Trapped-gas stiffness and thermal error of a sealed cavity

Statement
A cavity closed by a diaphragm holds a fixed amount of ideal gas at pressure P0, temperature T0 and volume V0. The external pressure then rises by Δp and the gas temperature by ΔT. To first order in the changes, the diaphragm sweeps the volume

ΔV = S (Δp − P0 ΔT/T0), with 1/S = 1/Cd + P0/V0.

ΔV is positive inward, Cd is the volume compliance of the diaphragm alone, and P0/V0 is the stiffness of the trapped gas. The input-referred thermal error δ is the external pressure change that would give the same ΔV at ΔT = 0:

δ = −P0 ΔT/T0.

It contains neither Cd nor V0.

Question
A fusion-bonded cavity holds nitrogen, treated as ideal, at P0 = 100 kPa and T0 = 300 K. The model assumes V0 = 5 × 10⁵ µm³ and Cd = 2 µm³/Pa. The gas warms by ΔT = 10 K. How do S and δ respond if one quantity is changed and the others are held fixed?
(a) Cd is doubled.
(b) V0 is doubled.
(c) P0, the gas pressure at T0, is halved.

Answer by reasoning
(a) A softer diaphragm moves further, so S rises. It less than doubles, because the gas stiffness stays the same. Heating and external pressure act on the same diaphragm, so δ is unchanged.
(b) A given swept volume compresses a larger cavity by a smaller fraction. The gas stiffness halves and S rises. Heating at fixed volume raises the gas pressure by P0 ΔT/T0 whatever the volume, so δ is unchanged.
(c) The gas stiffness again halves, so S rises exactly as in (b). The pressure rise on heating also halves, and with it the size of δ. The error stays negative: warming reads as a fall in external pressure.

Answer by calculation
With κ = P0 Cd/V0 = 0.400, S = Cd/(1 + κ). Its factor of change is 2(1 + κ)/(1 + 2κ) = 1.56 in (a) and (1 + κ)/(1 + κ/2) = 1.17 in (b) and (c). The last column is the thermal swept volume Sδ.

Case | S in µm³/Pa | δ in kPa | Sδ in µm³
Original | 1.43 | −3.33 | −4760
(a) 2Cd | 2.22 | −3.33 | −7410
(b) 2V0 | 1.67 | −3.33 | −5560
(c) P0/2 | 1.67 | −1.67 | −2780

In (a) and (b) the diaphragm moves more on warming, yet the pressure error is the same. In (c) both the movement and the error shrink.

Doubling Cd or V0 steepens the line of ΔV against Δp but leaves its zero at Δp = −δ = 3.33 kPa, whereas halving P0 steepens the line and moves its zero to 1.67 kPa. All four lines are drawn for warming by ΔT = 10 K from T0 = 300 K, with the quantities not named in each case held at their original values. Lines (b) and (c) are parallel because they share the same S.

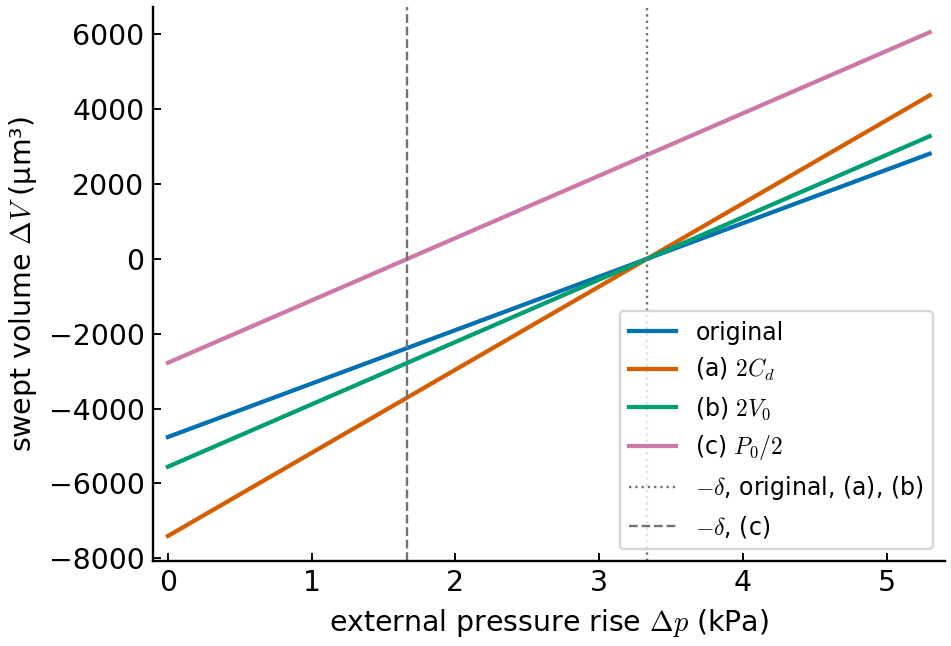

Proof
Let the cavity be leak-free and its other walls rigid, and let Cd be constant. With ΔPc the change in gas pressure, the ideal gas law gives

(P0 + ΔPc)(V0 − ΔV) = P0 V0 (1 + ΔT/T0).

To first order,

ΔPc = P0 (ΔV/V0 + ΔT/T0).

The diaphragm responds to the change in pressure difference:

ΔV = Cd (Δp − ΔPc).

Inserting ΔPc and collecting the terms in ΔV gives

ΔV (1 + P0 Cd/V0) = Cd (Δp − P0 ΔT/T0).

Division by 1 + P0 Cd/V0 gives the stated ΔV, since S = Cd/(1 + P0 Cd/V0). At ΔT = 0 an external change δ sweeps Sδ; at Δp = 0 warming sweeps −S P0 ΔT/T0. Equating the two and dividing by S gives δ = −P0 ΔT/T0.